# Thermodynamic consistency of the competitive Langmuir isotherm

## The model and the claim

Water and ammonia compete for the acid sites of a model Al₂O₃ surface. Index 1 denotes H₂O and index 2 denotes NH₃. The surface has a fixed area $A$ and temperature $T$, and the solid beneath it is rigid and inert. In the model both molecules adsorb intact and reversibly and do not react with each other, so the adsorbed numbers $N_1$ and $N_2$ can be varied independently. The coverage $n_i=N_i/A$ is counted in molecules per unit area.

The gas is an ideal mixture with partial pressures $p_i$. At equilibrium each adsorbed species has the chemical potential of its gas,

$$\mu_i=\mu_i^\circ(T)+k_BT\ln\frac{p_i}{p^\circ}, \tag{1}$$

where $p^\circ$ is a fixed reference pressure and $k_B$ is Boltzmann's constant.

Suppose that each gas, when present alone, follows a Langmuir isotherm $n_i=m_iK_ip_i/(1+K_ip_i)$. The saturation capacity $m_i$ and the adsorption constant $K_i$ are positive and independent of the pressures. The competitive Langmuir form combines the two isotherms by giving them a common denominator:

$$n_i=\frac{m_ix_i}{D},\qquad x_i=K_ip_i,\qquad D=1+x_1+x_2. \tag{2}$$

The $x_i$ are dimensionless pressures, and at fixed temperature $d\ln x_i=d\ln p_i$.

The claim is that Eq. (2) satisfies the Gibbs reciprocity relation

$$\left(\frac{\partial n_1}{\partial\ln p_2}\right)_{T,p_1}=\left(\frac{\partial n_2}{\partial\ln p_1}\right)_{T,p_2} \tag{3}$$

if and only if $m_1=m_2$. Equation (3) says that a small fractional rise in ammonia pressure displaces as many water molecules as the same fractional rise in water pressure displaces ammonia molecules. Each derivation below establishes Eq. (3) from its own premises and then finds the condition on the capacities.

## First derivation: the free energy of the layer

### Step 1. Build a potential that depends on the pressures

Let $F(T,A,N_1,N_2)$ be the Helmholtz free energy of the adsorbed layer, measured from the bare surface. At fixed $T$ and $A$,

$$dF=\mu_1\,dN_1+\mu_2\,dN_2 .$$

The controlled quantities are the pressures, and hence the chemical potentials. A Legendre transformation makes them the independent variables. Define the spreading pressure

$$\Pi=\frac{\mu_1N_1+\mu_2N_2-F}{A},$$

which is an energy per unit area and vanishes for the bare surface. In its differential the terms $\mu_i\,dN_i$ cancel against $dF$, leaving $d\Pi=n_1\,d\mu_1+n_2\,d\mu_2$. With Eq. (1) this becomes the Gibbs adsorption equation,

$$\frac{d\Pi}{k_BT}=n_1\,d\ln p_1+n_2\,d\ln p_2 . \tag{4}$$

### Step 2. Equate the mixed derivatives

By Eq. (4), each coverage is a first derivative of one function:

$$n_i=\frac{1}{k_BT}\,\frac{\partial\Pi}{\partial\ln p_i}.$$

Take $\Pi$ to be twice continuously differentiable. By Schwarz's theorem its mixed second derivatives do not depend on the order of differentiation. One order gives the left side of Eq. (3) and the other gives the right side, which proves the reciprocity relation.

### Step 3. Insert the isotherm

In $n_1=m_1x_1/D$ the ammonia pressure enters through the denominator, with $\partial D/\partial\ln p_2=x_2$. In $n_2$ the water pressure enters in the same way. Therefore

$$\frac{\partial n_1}{\partial\ln p_2}=-m_1\frac{x_1x_2}{D^2},\qquad
\frac{\partial n_2}{\partial\ln p_1}=-m_2\frac{x_1x_2}{D^2}, \tag{5}$$

and the difference of the two slopes is

$$\frac{\partial n_1}{\partial\ln p_2}-\frac{\partial n_2}{\partial\ln p_1}=(m_2-m_1)\frac{x_1x_2}{D^2}. \tag{6}$$

The factor $x_1x_2/D^2$ is positive whenever both gases are present. Reciprocity therefore holds if and only if $m_1=m_2$. No choice of positive $K_1$ and $K_2$ removes the mismatch. Lowering the pressures does not remove it either, because the ratio of the two slopes in Eq. (5) is $m_1/m_2$ at every pair of positive pressures.

When both capacities equal $m$, the potential exists and is

$$\Pi=mk_BT\ln D .$$

Differentiating it with respect to $\ln p_i$ returns Eq. (2).

For more than two gases, $D=1+\sum_jx_j$ and $\partial n_i/\partial\ln p_j=-m_ix_ix_j/D^2$ for $i\ne j$. The same comparison gives $m_i=m_j$ for every pair, so all capacities must be equal.

### Step 4. See what unequal capacities would imply

Integrate Eq. (4) from the bare surface to a final state $(X_1,X_2)$ of the dimensionless pressures. With Eq. (2) the integrand is $(m_1\,dx_1+m_2\,dx_2)/D$. On path I, water is admitted first, and ammonia is then added at constant water pressure:

$$\frac{\Pi_{\rm I}}{k_BT}=\int_0^{X_1}\frac{m_1\,dx_1}{1+x_1}+\int_0^{X_2}\frac{m_2\,dx_2}{1+X_1+x_2}
=m_1\ln(1+X_1)+m_2\ln\frac{1+X_1+X_2}{1+X_1}.$$

On path II the order is reversed, which exchanges the indices:

$$\frac{\Pi_{\rm II}}{k_BT}=m_2\ln(1+X_2)+m_1\ln\frac{1+X_1+X_2}{1+X_2}.$$

Subtraction gives

$$\Pi_{\rm I}-\Pi_{\rm II}=k_BT\,(m_1-m_2)\ln\frac{(1+X_1)(1+X_2)}{1+X_1+X_2}. \tag{7}$$

The numerator inside the logarithm exceeds the denominator by $X_1X_2$, so the logarithm is positive. With unequal capacities, one equilibrium state would have two different values of $\Pi$.

This difference is an amount of work. Draw the molecules from reservoirs of the pure gases at $p^\circ$, and bring them reversibly and isothermally to the pressures $p_i$ before they adsorb. The work spent per unit area is $\sum_i(\mu_i-\mu_i^\circ)\,dn_i$. Now go out along path I and return along path II. The work delivered per unit area is

$$w=-\oint\sum_i(\mu_i-\mu_i^\circ)\,dn_i=\oint\sum_i n_i\,d\mu_i=\Pi_{\rm I}-\Pi_{\rm II}.$$

The middle equality is an integration by parts. It leaves no boundary term, because the loop is closed and $n_i\ln(p_i/p^\circ)$ tends to zero with $p_i$.

After the cycle the surface is bare again and the reservoirs have regained their molecules. For $m_1>m_2$ the cycle would have turned heat from a single bath into work, and for $m_1<m_2$ the reversed cycle would do so. Either case contradicts Kelvin's statement of the second law.

### A numerical example

The compiled lattice constant of corundum, listed by Lallet (2009), is $a$ = 4.7589 Å. The hexagonal cell of the basal plane has the area $\sqrt3\,a^2/2$, which is 0.196 nm². The model keeps this area at a working temperature of 400 K.

Assume 1 water site per cell and an ammonia capacity of 0.6 times the water capacity. Then $m_1$ = 5.10 nm⁻² and $m_2$ = 3.06 nm⁻². Assume also $K_1$ = 0.04 Pa⁻¹ and $K_2$ = 0.1 Pa⁻¹. The results that follow belong to this model surface.

At $p_1$ = 50 Pa and $p_2$ = 30 Pa the dimensionless pressures are 2 for water and 3 for ammonia. Equation (5) gives −0.850 nm⁻² for the response of water to ammonia, and −0.510 nm⁻² for the response of ammonia to water. The spreading pressure comes out as 42.6 mJ/m² on path I and 34.8 mJ/m² on path II. The forbidden cycle would deliver 7.81 mJ/m² on each turn.

The plot below shows the two slopes of Eq. (5) against the ammonia pressure, with $p_1$ = 50 Pa and $m_2/m_1$ = 0.6 held fixed. Reciprocity would require a single curve, but the response of water is 1.67 times that of ammonia at every pressure. The gap is widest at $x_2=1+x_1$, here $p_2$ = 30 Pa, and it narrows on either side only because both slopes tend to zero.

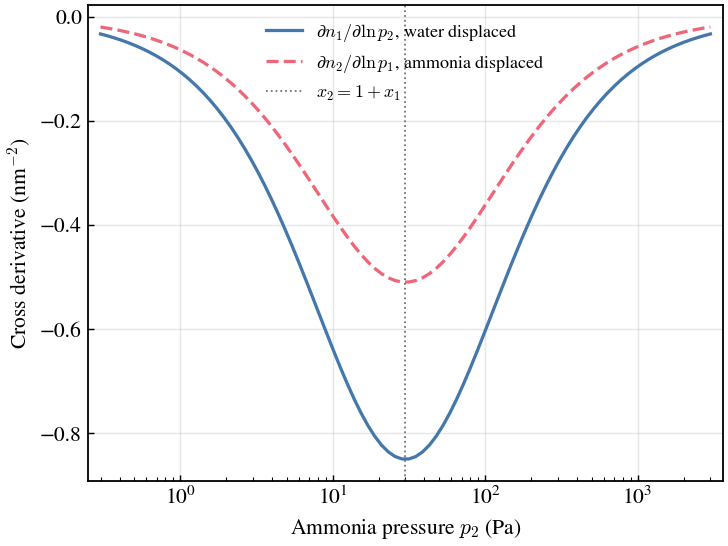

## Second derivation: counting molecular states

### Step 1. Write the probability of each occupation

Treat a patch of area $A$ as an open system that exchanges molecules with the gas. In the grand canonical ensemble, the probability that it holds $r$ water molecules and $s$ ammonia molecules is proportional to

$$Q_{rs}\exp\frac{r\mu_1+s\mu_2}{k_BT},$$

where $Q_{rs}$ is the canonical partition function of the patch with that occupation. It contains the binding energies, the vibrations and any interactions between the molecules, and it does not depend on the pressures.

By Eq. (1), $\exp(\mu_i/k_BT)$ is proportional to $p_i$ and hence to $x_i$. Absorb the constant factors into weights $W_{rs}$, scaled so that the empty patch has $W_{00}=1$. The probability is then

$$P_{rs}=\frac{W_{rs}\,x_1^rx_2^s}{\Xi},\qquad \Xi=\sum_{r,s\ge0}W_{rs}\,x_1^rx_2^s , \tag{8}$$

and the sum is taken to converge at the pressures considered. The mean occupations $\langle N_i\rangle=An_i$ follow by differentiating term by term:

$$\langle N_i\rangle=\frac{x_i}{\Xi}\,\frac{\partial\Xi}{\partial x_i}. \tag{9}$$

### Step 2. Obtain reciprocity as a covariance

Equation (8) gives $\partial P_{rs}/\partial\ln x_2=(s-\langle N_2\rangle)P_{rs}$. Multiply by $r$ and sum over all occupations:

$$\frac{\partial\langle N_1\rangle}{\partial\ln p_2}=\langle N_1N_2\rangle-\langle N_1\rangle\langle N_2\rangle . \tag{10}$$

The right side is the covariance of the two occupation numbers, and it is unchanged when the indices are exchanged. Both sides of Eq. (3) thus equal the same covariance divided by $A$. Any set of weights, whatever the interactions behind it, produces isotherms that obey reciprocity.

### Step 3. Ask which weights would produce the isotherm

Let $M_i=m_iA$ be the capacities of the patch, and suppose that its mean occupations follow Eq. (2). Setting Eq. (9) equal to $M_ix_i/D$ and clearing the denominators gives

$$(1+x_1+x_2)\frac{\partial\Xi}{\partial x_1}=M_1\Xi,\qquad
(1+x_1+x_2)\frac{\partial\Xi}{\partial x_2}=M_2\Xi .$$

Two power series are equal when their coefficients agree. In the first equation, the coefficient of $x_1^rx_2^s$ on the left has three parts. The term $1$ contributes $(r+1)W_{r+1,s}$, the term $x_1$ contributes $rW_{rs}$, and the term $x_2$ contributes $(r+1)W_{r+1,s-1}$. The water isotherm therefore requires

$$(r+1)\,(W_{r+1,s}+W_{r+1,s-1})=(M_1-r)\,W_{rs}. \tag{11}$$

In the same way the ammonia isotherm requires

$$(s+1)\,(W_{r,s+1}+W_{r-1,s+1})=(M_2-s)\,W_{rs}. \tag{12}$$

A weight with a negative index is zero.

### Step 4. Compute the weight of one mixed pair twice

At $r=s=0$ the two recurrences give the weights of a single molecule,

$$W_{10}=M_1,\qquad W_{01}=M_2 .$$

The state with one molecule of each kind appears in both recurrences. Equation (11) at $r=0$, $s=1$ reads $W_{11}+W_{10}=M_1W_{01}$. Equation (12) at $r=1$, $s=0$ reads $W_{11}+W_{01}=M_2W_{10}$. Labelling each solution by the isotherm that demands it,

$$W_{11}^{(1)}=M_1(M_2-1),\qquad W_{11}^{(2)}=M_2(M_1-1). \tag{13}$$

The patch has a single weight $W_{11}$. The two values agree if and only if $M_1=M_2$, that is, $m_1=m_2$.

Equation (13) can be read as a count of blocked placements. Two molecules that ignored each other would have the weight $W_{10}W_{01}=M_1M_2$. The water isotherm says that competition removes $M_1$ of these placements, while the ammonia isotherm says that it removes $M_2$. For a patch of 10 cells of the model surface, $M_1$ = 10 and $M_2$ = 6, and the same state is assigned the weights 50 and 54.

This disagreement is the failure of reciprocity. Expanding Eq. (9) to second order in the pressures gives

$$\langle N_1\rangle=W_{10}x_1+(2W_{20}-W_{10}^2)\,x_1^2+(W_{11}-W_{10}W_{01})\,x_1x_2+\dots$$

and $\langle N_2\rangle$ has the corresponding expansion with the species exchanged. To this order the cross derivatives come from the $x_1x_2$ term. Using for each isotherm the weight that it demands,

$$\frac{\partial\langle N_1\rangle}{\partial\ln p_2}-\frac{\partial\langle N_2\rangle}{\partial\ln p_1}
=\left(W_{11}^{(1)}-W_{11}^{(2)}\right)x_1x_2+\dots=(M_2-M_1)\,x_1x_2+\dots$$

A power series that vanishes identically has no nonzero coefficient, so Eq. (3) requires $M_1=M_2$. For more than two gases, set all pressures but two to zero and repeat the argument for each pair.

### Step 5. Show that equal capacities suffice

Let $M_1=M_2=M$, and choose the patch so that $M$ is a whole number. Take as weights the numbers of ways to place $r$ water molecules and $s$ ammonia molecules on $M$ identical sites, with at most one molecule per site:

$$W_{rs}=\frac{M!}{r!\,s!\,(M-r-s)!},\qquad r+s\le M .$$

The left side of Eq. (11) becomes $[(M-r-s)+s]\,W_{rs}=(M-r)W_{rs}$, as required, and Eq. (12) follows by symmetry. The multinomial theorem sums the series to $\Xi=D^M$, and Eq. (9) returns Eq. (2). The covariance in Eq. (10) is $-Mx_1x_2/D^2$, so reciprocity holds at all pressures. This completes the second proof.

### A consequence: unequal capacities need a different mixture isotherm

The counting also shows how to keep two pure-gas isotherms with $m_1>m_2$. Let $M_2$ sites accept either molecule, and reserve the remaining $M_1-M_2$ sites for water, with the same $K_1$ on both classes. The sites are independent, so their factors multiply: $\Xi=D^{M_2}(1+x_1)^{M_1-M_2}$. Equation (9) then gives

$$n_1=\frac{m_2x_1}{D}+\frac{(m_1-m_2)\,x_1}{1+x_1},\qquad n_2=\frac{m_2x_2}{D}. \tag{14}$$

With either gas absent, these reduce to the original Langmuir isotherms. The mixed pair has the single weight $M_2(M_1-1)$, and both cross derivatives equal $-m_2x_1x_2/D^2$. At the pressures of the numerical example the two forms compare as follows.

| Quantity, in nm⁻² | Common denominator, Eq. (2) | Two site classes, Eq. (14) |
|---|---|---|
| $n_1$ | 1.70 | 2.38 |
| $n_2$ | 1.53 | 1.53 |
| $\partial n_1/\partial\ln p_2$ | −0.850 | −0.510 |
| $\partial n_2/\partial\ln p_1$ | −0.510 | −0.510 |

The two-class model holds 40 percent more water, although both forms have identical pure-gas isotherms. The condition $m_1=m_2$ is thus a restriction on the form (2), and an equilibrium surface can have unequal capacities.

## What each route assumes

**Shared premises.** Both routes take an equilibrium layer on an inert solid of fixed area and temperature, with two species that keep their identity. Both use the ideal-gas relation (1) to replace chemical potentials by logarithms of pressures. Both treat $m_i$ and $K_i$ as positive constants. The capacities are numbers of molecules per unit area; expressed as masses per unit area, consistent capacities stand in the ratio of the molecular masses.

**The free-energy route.** It assumes that the layer has a free energy that is a function of state, and that $\Pi$ is twice continuously differentiable. It uses no picture of sites and no probabilities. Steps 1 to 3 need Eq. (2) to hold in a neighbourhood of a single point at which both pressures are positive. They therefore exclude unequal capacities even when the formula is restricted to a narrow process window. The cycle of Step 4 assumes more: Eq. (2) must hold along both paths from the bare surface, and each transfer of molecules must be reversible.

**The counting route.** It assumes grand canonical probabilities with pressure-independent weights and a convergent sum, and it applies Eq. (2) to the mean occupations of a finite patch. It uses neither the spreading pressure nor a work cycle. Its proof of necessity makes no assumption about sites or interactions, but it needs Eq. (2) near zero pressure, through second order in the pressures. It therefore excludes unequal capacities for any mixture isotherm that shares this second-order expansion and reduces to the two pure-gas Langmuir isotherms. Its proof of sufficiency constructs one system that obeys Eq. (2): a whole number of identical, independent sites, each holding at most one molecule.